## Anchor loss of a quartz cantilever in its second flexural mode

**Problem.** A cantilever of length $L=$ 100 µm, width $w=$ 5 µm and thickness $h=$ 2 µm stands normal to the flat surface of a half-space of the same material. It bends along its thickness. Find the quality factor $Q$ set by radiation into the support, to leading order in $h/L$.

Compiled quartz constants (Xie 2023) in GPa: $C_{11}=$ 86.79, $C_{12}=$ 6.986, $C_{13}=$ 11.75, $C_{33}=$ 105.49, $C_{44}=$ 58.32. Model both bodies as one isotropic solid with the Voigt averages of these constants. Premises: Euler–Bernoulli bending, linear elasticity, and a foot much smaller than the acoustic wavelength.

**Solution**

**1. Moduli.** With $C_{66}=(C_{11}-C_{12})/2$,

$$\kappa=\frac{2C_{11}+C_{33}+2C_{12}+4C_{13}}{9},\quad G=\frac{2C_{11}+C_{33}-C_{12}-2C_{13}+6C_{44}+3C_{66}}{15}.$$

So $\kappa=$ 37.8 GPa, $G=$ 47.9 GPa, $\nu=\frac{3\kappa-2G}{2(3\kappa+G)}=$ 0.0545 and $E=2G(1+\nu)=$ 101 GPa.

**2. Clamp force.** *Predict: which derivative of the deflection gives it?*

The third. Let the deflection amplitude be $A\phi(\xi/L)$, with

$$\phi(x)=\cosh\lambda x-\cos\lambda x-\sigma(\sinh\lambda x-\sin\lambda x),\quad \sigma=\frac{\cosh\lambda+\cos\lambda}{\sinh\lambda+\sin\lambda}.$$

The second root of $\cosh\lambda\cos\lambda=-1$ is $\lambda=$ 4.6941, so $\sigma=$ 1.0185. With $I=wh^3/12$ and $\int_0^1\phi^2dx=1$, the force amplitude and stored energy are

$$F_0=\frac{2\sigma\lambda^3EIA}{L^3},\qquad W=\frac{\lambda^4EIA^2}{2L^3}.$$

**3. Support response.** Take time factor $e^{-i\omega t}$, density $\rho$, $k_T=\omega\sqrt{\rho/G}$ and $\eta=\frac{1-2\nu}{2(1-\nu)}$. For surface wavenumber $sk_T$, waves vary with depth as $e^{-\alpha k_Tz}$ and $e^{-\beta k_Tz}$, where $\alpha=\sqrt{s^2-\eta}$, $\beta=\sqrt{s^2-1}$ and real parts are nonnegative.

A unit tangential traction perpendicular to the wavevector gives displacement $1/(Gk_T\beta)$. For a parallel one, let $B_P,B_S$ be the scaled potential amplitudes. Zero normal stress and unit shear traction require

$$(2s^2-1)B_P-2is\beta B_S=0,\qquad 2is\alpha B_P+(2s^2-1)B_S=1.$$

The parallel displacement is then

$$\frac{isB_P+\beta B_S}{Gk_T}=-\frac{\beta}{Gk_TR},\qquad R=(2s^2-1)^2-4s^2\alpha\beta.$$

Averaging over directions gives, at the foot,

$$\frac{u}{F_0}=\frac{k_T}{4\pi G}\int_0^\infty s\left(\frac1\beta-\frac{\beta}{R}\right)ds.$$

*Predict: which part carries power away?*

The imaginary part: $P=\tfrac12\omega F_0^2\,\mathrm{Im}(u/F_0)$. Causality ($\omega+i0$) puts the path just below the branch points and the Rayleigh pole. Rotate it to $s=-iy$. The integrand tends to $2-\nu$ on the closing arc, so $\mathrm{Im}(u/F_0)=k_T\Gamma/(4\pi G)$ with

$$\Gamma=\int_0^\infty\left[2-\nu-\frac{y}{\sqrt{1+y^2}}-\frac{y\sqrt{1+y^2}}{(1+2y^2)^2-4y^2\sqrt{1+y^2}\sqrt{\eta+y^2}}\right]dy.$$

Here $\Gamma=$ 1.98, Rayleigh wave included.

**4. Can the moment be dropped?** *Predict its order.*

The clamp moment is $M_0=F_0L/(\sigma\lambda)$. Dimensionally, its own power relative to $P$ is of order $(k_TM_0/F_0)^2$. Since total power is nonnegative, interference with the force is at most of order $k_TM_0/F_0$. The beam frequency gives

$$k_T=\frac{\lambda^2h}{\sqrt{12}\,L^2}\sqrt{\frac EG}=1.85\ \mathrm{mm^{-1}}.$$

Thus these corrections are of order $(h/L)^2$ and at most $h/L$; both drop out at leading order. Here $k_TM_0/F_0=$ 0.0386, and the foot has $k_Tw=$ 0.00924.

**5. Quality factor.** *Predict the power of $L$.*

Insert $W$, $F_0$ and $k_T$ into $Q=\omega W/P$:

$$Q=\frac{8\pi GW}{F_0^2k_T\Gamma}=\frac{24\sqrt3\,\pi}{\sigma^2\lambda^4\Gamma[2(1+\nu)]^{3/2}}\,\frac{L^5}{wh^4}.$$

Density cancels. The prefactor is 0.0427, and the lengths give

$$\frac{L^5}{wh^4}=\frac{(100\ \mathrm{\mu m})^5}{(5\ \mathrm{\mu m})(2\ \mathrm{\mu m})^4}=1.25 × 10⁸.$$

**Answer:** $Q=$ 5.34 × 10⁶ for the isotropic model.

The quality factor climbs steeply with length along parallel straight lines, and at every length the thinner cantilever has the higher $Q$. The curves show the leading-order result for the second flexural mode against $L$ on logarithmic axes for three thicknesses $h$, with the width held at $w=$ 5 µm and the elastic constants unchanged.

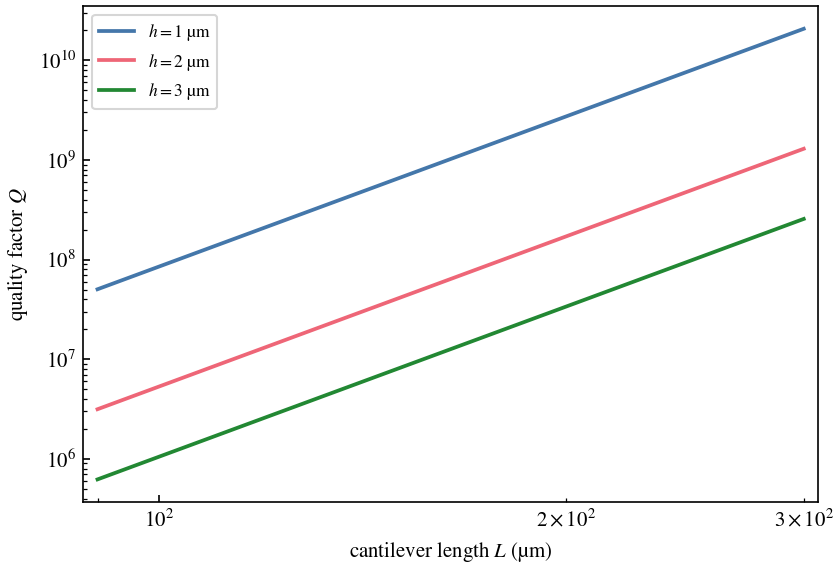

